\textbf{Student.} In laser Stark spectroscopy the laser frequency stays fixed and an electric field tunes the molecule into resonance. How can the resonance fields of a single $Q$ line reveal a small change of the dipole moment on vibrational excitation, when the tuning is done by the whole moment?

\textbf{Lecturer.} Take light polarised perpendicular to the field, and two moments that differ little. To first order in the field, the centre of the pattern is then set by the mean of the two moments, and its relative width by the ratio of their difference to that mean. We derive both statements from four premises and a bound on the difference.

First, the molecule is a rigid symmetric top in each of two nondegenerate vibrational states, with no electronic angular momentum and no coupling to nuclear spins. A prime marks the upper state and a double prime the lower one. Angular momenta are in units of $\hbar$. Let $\mathbf n$ be the unit vector along the symmetry axis and $Z$ a laboratory axis. In the state $|JKM\rangle$ the operators $\mathbf J^2$, $\mathbf J\cdot\mathbf n$ and $J_Z$ have the values $J(J+1)$, $K$ and $M$, where both $K$ and $M$ run from $-J$ to $J$. The zero-field energy is
\begin{equation}
W_0=G+h\left[BJ(J+1)+(A-B)K^2\right].
\label{eq:W0}
\end{equation}
The vibrational energy $G$ and the rotational constants $A$ and $B$, which are frequencies, belong to the vibrational state in question.

Second, the permanent dipole moment is $\mu\mathbf n$, with positive constants $\mu'$ and $\mu''$ for the two states. A uniform static field of strength $E>0$ points along $Z$. In the model it does not mix vibrational states, and within each it adds
\begin{equation}
V=-\mu E\cos\theta ,\qquad \cos\theta=n_Z .
\label{eq:V}
\end{equation}

Third, the band is parallel, which means that the vibrational transition dipole lies along $\mathbf n$. The laser has one frequency $\nu_L$ and drives electric dipole transitions without shifting the levels. The lines are taken as sharp, with no Doppler shift.

Fourth, $\mu E\ll hB$ in both states. We work to first order in $V$, and afterwards calculate the second order.

\medskip
\textbf{Student.} I object to the fourth premise. For $K\neq0$ a level contains $2(2J+1)$ states of equal energy, and no field is small compared with a splitting of zero.

\textbf{Lecturer.} The field does not connect those states. In Euler angles $(\phi,\theta,\chi)$ the wave functions are Wigner rotation functions,
\begin{equation}
\psi_{JKM}=\sqrt{\frac{2J+1}{8\pi^2}}\;D^{J*}_{MK}
=\sqrt{\frac{2J+1}{8\pi^2}}\;e^{iM\phi}\,d^J_{MK}(\theta)\,e^{iK\chi}.
\label{eq:psi}
\end{equation}
Since $V$ contains neither $\phi$ nor $\chi$, it conserves $M$ and $K$. The Hamiltonian therefore falls into blocks of fixed $K$ and $M$. Inside a block the states differ in $J$, and by \eqref{eq:W0} the levels $J$ and $J+1$ lie $2hB(J+1)$ apart. Nondegenerate perturbation theory applies to each block, and the fourth premise makes $V$ small compared with these gaps.

\medskip
\textbf{Student.} Then we need the matrix elements of $\cos\theta$, and those of the other components of $\mathbf n$ for the light.

\textbf{Lecturer.} One formula supplies them all. The spherical components $n_0=\cos\theta$ and $n_{\pm1}=\mp\sin\theta\,e^{\pm i\phi}/\sqrt2$ are the functions $D^{1*}_{q0}$. The Clebsch--Gordan series and the orthogonality of the $D$ functions give
\begin{equation}
\langle J_2K_2M_2|n_q|JKM\rangle
=\delta_{K_2K}\sqrt{\frac{2J+1}{2J_2+1}}\,
\langle JM;1q|J_2M_2\rangle\,\langle JK;10|J_2K\rangle .
\label{eq:element}
\end{equation}
In the Condon--Shortley convention the coefficients we need are
\begin{equation}
\begin{aligned}
\langle JM;10|JM\rangle&=\frac{M}{\sqrt{J(J+1)}},\\
\langle JM;11|J,M+1\rangle&=-\sqrt{\frac{(J-M)(J+M+1)}{2J(J+1)}},\\
\langle JM;10|J+1,M\rangle&=\sqrt{\frac{(J+1)^2-M^2}{(J+1)(2J+1)}} .
\end{aligned}
\label{eq:cg}
\end{equation}
Put $J_2=J\geq1$ and $q=0$, and use the first coefficient twice, once with $M$ and once with $K$:
\begin{equation}
\langle JKM|\cos\theta|JKM\rangle=\frac{KM}{J(J+1)} .
\label{eq:cos}
\end{equation}
The first-order shift is the mean value of \eqref{eq:V},
\begin{equation}
W_1=-\frac{\mu E\,KM}{J(J+1)} .
\label{eq:W1}
\end{equation}
A state with $KM>0$ has its dipole pointing along the field on average, and its energy falls. States with $K=0$ have no first-order shift, so from here on $k=|K|\geq1$.

\medskip
\textbf{Student.} Which of these shifted states does the laser connect?

\textbf{Lecturer.} By the third premise the transition amplitude is proportional to the matrix element of $\mathbf n$ along the laser polarisation. Equation \eqref{eq:element} then requires $\Delta K=0$ and $\Delta J=-1,0,+1$, which define the $P$, $Q$ and $R$ lines. Light polarised along the static field acts through $n_0$ and gives $\Delta M=0$. Light polarised along $X$, perpendicular to the field, acts through $n_X=(n_{-1}-n_{+1})/\sqrt2$ and gives $\Delta M=\pm1$.

Let $h\nu_0=W_0'-W_0''$ define the zero-field frequency of the chosen rovibrational line, and let $\delta=\nu_L-\nu_0\neq0$ be the detuning. Resonance requires $h\nu_L=h\nu_0+W_1'-W_1''$. With \eqref{eq:W1} and the same $K$ in both states,
\begin{equation}
h\delta=-EK\left[\frac{\mu'M'}{J'(J'+1)}-\frac{\mu''M''}{J''(J''+1)}\right].
\label{eq:master}
\end{equation}
This is the first-order resonance condition for a parallel band. Each allowed pair of states has a resonance if the solution $E$ is positive.

\medskip
\textbf{Student.} The two moments enter with different weights. I still see no difference $\mu'-\mu''$.

\textbf{Lecturer.} Take a $Q$ line, $J'=J''=J$, so that the denominators agree, and write $M''=M$. For $M'=M$,
\begin{equation}
h\delta=-\frac{EK\,M(\mu'-\mu'')}{J(J+1)} .
\label{eq:Q0}
\end{equation}
For $M'=M+1$ the numerator is $\mu'(M+1)-\mu''M$, and so
\begin{equation}
h\delta=-\frac{EK\left[\mu'+M(\mu'-\mu'')\right]}{J(J+1)} .
\label{eq:Q1}
\end{equation}
Both $M$ and $M+1$ must lie between $-J$ and $J$, so $M$ takes the $2J$ values $-J,\dots,J-1$. Now define
\begin{equation}
\bar\mu=\frac{\mu'+\mu''}{2},\qquad
\Delta\mu=\mu'-\mu'',\qquad
m=M+\tfrac12 .
\label{eq:defs}
\end{equation}
Because $\mu'=\bar\mu+\Delta\mu/2$, equation \eqref{eq:Q1} becomes
\begin{equation}
h\delta=-\frac{EK\,(\bar\mu+m\,\Delta\mu)}{J(J+1)},
\qquad m=-J+\tfrac12,\dots,J-\tfrac12 .
\label{eq:Qm}
\end{equation}
The mean moment shifts all components together, and the difference separates them.

\medskip
\textbf{Student.} Your count looks too low. Perpendicular light also drives $\Delta M=-1$, and $K$ has two signs. That makes $8J$ transitions.

\textbf{Lecturer.} There are $8J$ transitions, but they share their resonance fields. Reverse the signs of $K$, $M'$ and $M''$ together. Equation \eqref{eq:master} is unchanged, while $\Delta M=-1$ turns into $\Delta M=+1$. Every transition with $\Delta M=-1$ thus coincides with one that has $\Delta M=+1$ and the opposite $K$, which leaves the $4J$ cases of \eqref{eq:Qm} with $K=\pm k$.

Next we add the condition
\begin{equation}
\left(J-\tfrac12\right)|\Delta\mu|<\bar\mu ,
\label{eq:cond}
\end{equation}
under which $\bar\mu+m\Delta\mu$ is positive for every $m$. The components with $K=-k$ then move up in frequency and those with $K=+k$ move down. The group that moves towards the laser is the one with $K\delta<0$, and the other group has no resonance. This leaves $2J$ fields,
\begin{equation}
E_m=\frac{E_c}{1+m\,\Delta\mu/\bar\mu},
\qquad
E_c=\frac{h|\delta|\,J(J+1)}{k\,\bar\mu} .
\label{eq:fields}
\end{equation}
They are distinct if $\Delta\mu\neq0$, and they merge at $E_c$ if the two moments are equal.

\medskip
\textbf{Student.} To extract $\Delta\mu$ I seem to need the detuning and the absolute field. A small error in either could swamp a small difference of moments.

\textbf{Lecturer.} Both cancel from the ratio $|\Delta\mu|/\bar\mu$. By \eqref{eq:fields} the reciprocal fields are equally spaced:
\begin{equation}
\frac1{E_m}=\frac1{E_c}\left(1+m\,\frac{\Delta\mu}{\bar\mu}\right).
\label{eq:recip}
\end{equation}
The smallest and the largest field belong to the two end values $m=\pm(J-\tfrac12)$. Adding and subtracting their reciprocals gives
\begin{equation}
\frac1{E_{\min}}+\frac1{E_{\max}}=\frac2{E_c},
\qquad
\frac1{E_{\min}}-\frac1{E_{\max}}=\frac{2J-1}{E_c}\,\frac{|\Delta\mu|}{\bar\mu} .
\label{eq:sumdiff}
\end{equation}
Divide the second relation by the first:
\begin{equation}
\frac{|\Delta\mu|}{\bar\mu}
=\frac{2}{2J-1}\;\frac{E_{\max}-E_{\min}}{E_{\max}+E_{\min}} .
\label{eq:spread}
\end{equation}
This is the result to first order in $V$, under the four premises and condition \eqref{eq:cond}. It contains neither $\delta$ nor $k$, and a common calibration factor in the fields drops out. The detuning and the absolute field enter through the first relation of \eqref{eq:sumdiff}, which gives $E_c$ and hence $\bar\mu$. A given relative error in either produces, to first order, a relative error of the same size in $\bar\mu$ and in $|\Delta\mu|$, however small the difference is.

\medskip
\textbf{Student.} Equation \eqref{eq:Q0} is proportional to $\Delta\mu$ from the start. Why not use parallel polarisation?

\textbf{Lecturer.} For $M\neq0$ and $\Delta\mu\neq0$ its resonances lie at
\begin{equation}
E=\frac{h|\delta|\,J(J+1)}{k\,|M\,\Delta\mu|}
=E_c\,\frac{\bar\mu}{|M\,\Delta\mu|} .
\label{eq:par}
\end{equation}
The ratios of these fields are ratios of integers and contain no dipole moment, so each determination of $|\Delta\mu|$ needs the detuning and the absolute field. Moreover, if $J|\Delta\mu|\ll\bar\mu$, these fields are much larger than $E_c$, and the fourth premise has to hold at those larger fields.

\medskip
\textbf{Student.} You keep writing $|\Delta\mu|$. Surely the slope of \eqref{eq:recip} against $m$ has a sign.

\textbf{Lecturer.} It has, but the resonances carry no labels. Interchanging $\mu'$ and $\mu''$ keeps $\bar\mu$ and reverses $\Delta\mu$, which in \eqref{eq:fields} is the same as replacing $m$ by $-m$. The values of $m$ are symmetric about zero, so the set of fields is unchanged. The zero-field line strengths do not help either. From \eqref{eq:element} and \eqref{eq:cg},
\begin{equation}
\left|\langle J,K,M+1|n_{+1}|JKM\rangle\right|^2
=\frac{K^2\,s_m}{2J^2(J+1)^2},
\qquad
s_m=(J-M)(J+M+1)=\left(J+\tfrac12\right)^2-m^2 ,
\label{eq:strength}
\end{equation}
and this is even in $m$. The first-order resonance fields and the zero-field strengths of a $Q$ line determine the magnitude of $\mu'-\mu''$ and leave its sign open.

An $R$ line supplies the sign. Put $J''=J$, $J'=J+1$ and $M'=M''=M$ in \eqref{eq:master}, and call the detuning of this line $\delta_R$. Since $J\mu'-(J+2)\mu''=(J+1)\Delta\mu-2\bar\mu$,
\begin{equation}
h\delta_R=\frac{EKM\left[2\bar\mu-(J+1)\Delta\mu\right]}{J(J+1)(J+2)} .
\label{eq:R}
\end{equation}
The magnitude of the bracket changes when $\Delta\mu$ is reversed. With $\bar\mu$ and $|\Delta\mu|$ known from the $Q$ line, and $\delta_R$ known, the two signs predict different resonance fields.

\medskip
\textbf{Student.} One objection remains. The spread is a small part of the first-order shift, and you dropped the second order. Could that term split the components even if the moments were equal?

\textbf{Lecturer.} It does, so we calculate it. Within a block, $\cos\theta$ connects neighbouring values of $J$. Equation \eqref{eq:element} with the third coefficient of \eqref{eq:cg} gives
\begin{equation}
\langle jKM|\cos\theta|j-1,K,M\rangle
=\sqrt{\frac{(j^2-K^2)(j^2-M^2)}{j^2(4j^2-1)}} .
\label{eq:off}
\end{equation}
The level $J-1$ lies $2hBJ$ below the level $J$ and pushes it up. The level $J+1$ lies $2hB(J+1)$ above and pushes it down. Second-order perturbation theory therefore yields
\begin{equation}
W_2=\frac{\mu^2E^2}{2hB}\left[f(J)-f(J+1)\right],
\qquad
f(j)=\frac{(j^2-K^2)(j^2-M^2)}{j^3(4j^2-1)} .
\label{eq:W2}
\end{equation}
If $J=k$ or $J=|M|$, the block has no level $J-1$, and $f(J)$ vanishes accordingly. The bracket is a term independent of $M$ plus $c_{Jk}M^2$, where
\begin{equation}
c_{Jk}=\frac{(J+1)^2-k^2}{(J+1)^3(2J+1)(2J+3)}
-\frac{J^2-k^2}{J^3(2J-1)(2J+1)} .
\label{eq:c}
\end{equation}
In this correction we use $\bar\mu$ and one value of $B$ for both states, thereby dropping products of $W_2$ with the relative changes of $\mu$ and $B$. For a $Q$ line the term independent of $M$ then cancels between the states. Since $(M+1)^2-M^2=2m$, the transition with $\Delta M=+1$ gains
\begin{equation}
W_2'-W_2''=m\,c_{Jk}\,\frac{\bar\mu^2E^2}{hB} .
\label{eq:dW2}
\end{equation}

\medskip
\textbf{Student.} That is linear in $m$, just like the term with $\Delta\mu$. Equal spacing of the reciprocal fields would not warn me of it.

\textbf{Lecturer.} It would not. Adding \eqref{eq:dW2} to the right side of \eqref{eq:Qm} gives
\begin{equation}
h\delta=-\frac{EK}{J(J+1)}
\left[\bar\mu+m\left(\Delta\mu-c_{Jk}\,\frac{J(J+1)\,\bar\mu^2E}{K\,hB}\right)\right].
\label{eq:both}
\end{equation}
To leading order in the spread we replace $E$ by $E_c$ in the correction. Because $K\delta<0$, we have $E_c/K=-h\delta\,J(J+1)/(k^2\bar\mu)$. Equations \eqref{eq:fields} to \eqref{eq:spread} then keep their form, with $\Delta\mu$ replaced by the apparent difference
\begin{equation}
\Delta\mu_{\mathrm{app}}=\Delta\mu
+c_{Jk}\left[\frac{J(J+1)}{k}\right]^2\frac{\delta}{B}\,\bar\mu .
\label{eq:app}
\end{equation}
For $k=J$ the second term of \eqref{eq:c} vanishes and the first is $1/[(J+1)^3(2J+3)]$, so that
\begin{equation}
\Delta\mu_{\mathrm{app}}=\Delta\mu+\frac{\bar\mu\,\delta}{(J+1)(2J+3)\,B} .
\label{eq:appJ}
\end{equation}
Reading the spread as $|\Delta\mu|$ thus requires the added term to be small compared with $|\Delta\mu|$, a condition separate from the fourth premise. When $B$, $\delta$ and the sign of the apparent difference are known, the term can be subtracted.

\medskip
\textbf{Student.} How large are these effects for CD$_3$Cl on a CO$_2$ laser line?

\textbf{Lecturer.} We let a model top that obeys our premises stand in for CD$_3$Cl. All its parameters are assumed, so the results belong to the model and are not data on the molecule. Assume $\mu''=1.90$~D and $\mu'=1.92$~D, where D is the debye, and $B=11$~GHz in both states. Take the $Q$ line with $J=k=3$ in perpendicular polarisation, and assume that the CO$_2$ laser line lies $\delta=300$~MHz above it.

The mean moment is $\bar\mu=1.91$~D and the difference is $\Delta\mu=0.020$~D, which satisfy \eqref{eq:cond}. Since $\delta>0$, the resonant transitions with $\Delta M=+1$ have $K=-3$. Equation \eqref{eq:fields} gives $E_c=1248.0$~V/cm and six resonances. The table lists their relative zero-field strengths $s_m$, the first-order fields, and the fields corrected with \eqref{eq:appJ}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$M''\to M'$ & $m$ & $s_m$ & first order (V/cm) & corrected (V/cm)\\
\hline
$-3\to-2$ & $-5/2$ & 6 & 1281.6 & 1284.1\\
$-2\to-1$ & $-3/2$ & 10 & 1267.9 & 1269.4\\
$-1\to0$ & $-1/2$ & 12 & 1254.6 & 1255.1\\
$0\to1$ & $1/2$ & 12 & 1241.5 & 1241.1\\
$1\to2$ & $3/2$ & 10 & 1228.7 & 1227.4\\
$2\to3$ & $5/2$ & 6 & 1216.2 & 1214.0\\
\hline
\end{tabular}
\end{center}

The first-order fields span 65.4~V/cm. Inserted in \eqref{eq:spread}, they return $|\Delta\mu|/\bar\mu=0.01047$, the assumed ratio. At the highest corrected field the parameter of the fourth premise is $\mu'E/(hB)=0.11$. The corrected fields span 70.1~V/cm and correspond to $\Delta\mu_{\mathrm{app}}=0.0214$~D, which exceeds $\Delta\mu$ by 7.2\,\%.

Equation \eqref{eq:fields}, with the apparent difference \eqref{eq:appJ} in place of $\Delta\mu$, gives the six corrected fields, which the figure shows against the true difference for $J=k=3$ at fixed $\bar\mu=1.91$~D, $\delta=300$~MHz and $B=11$~GHz. The components fan out almost linearly about $E_c=1248.0$~V/cm and reach the values in the last column of the table at the right edge. Because of the second-order term they merge at $\Delta\mu=-0.0014$~D, so a small splitting remains when the moments are equal.

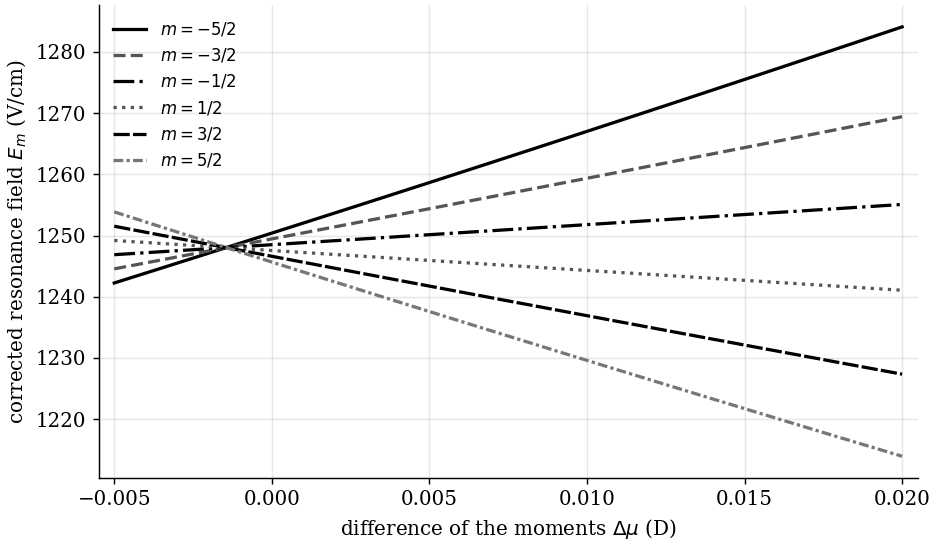

\medskip
\textbf{Student.} The correction itself involved approximations. Does it survive a calculation without perturbation theory?

\textbf{Lecturer.} Build the matrix of $W_0+V$ for each block from \eqref{eq:W0}, \eqref{eq:cos} and \eqref{eq:off}, with $J=3,\dots,12$, and diagonalise it. The lowest eigenvalue of each block is the level that starts from $J=3$. At their first-order fields, the components $m=-5/2$ and $m=5/2$ are shifted from $\nu_0$ by 299.38 and 300.52~MHz, so they miss the required 300~MHz on opposite sides. At their corrected fields the shifts are 299.96 and 299.96~MHz, and both errors have fallen by more than a factor of ten.

Finally, multiply each of these two corrected fields by the ratio of the required shift to the calculated one, which brings it closer to resonance. Equation \eqref{eq:spread} with the model's $\bar\mu$ then gives an apparent difference of 0.0215~D. Subtracting the second-order term of \eqref{eq:appJ}, which is 0.0014~D, recovers $\mu'-\mu''=0.0200$~D.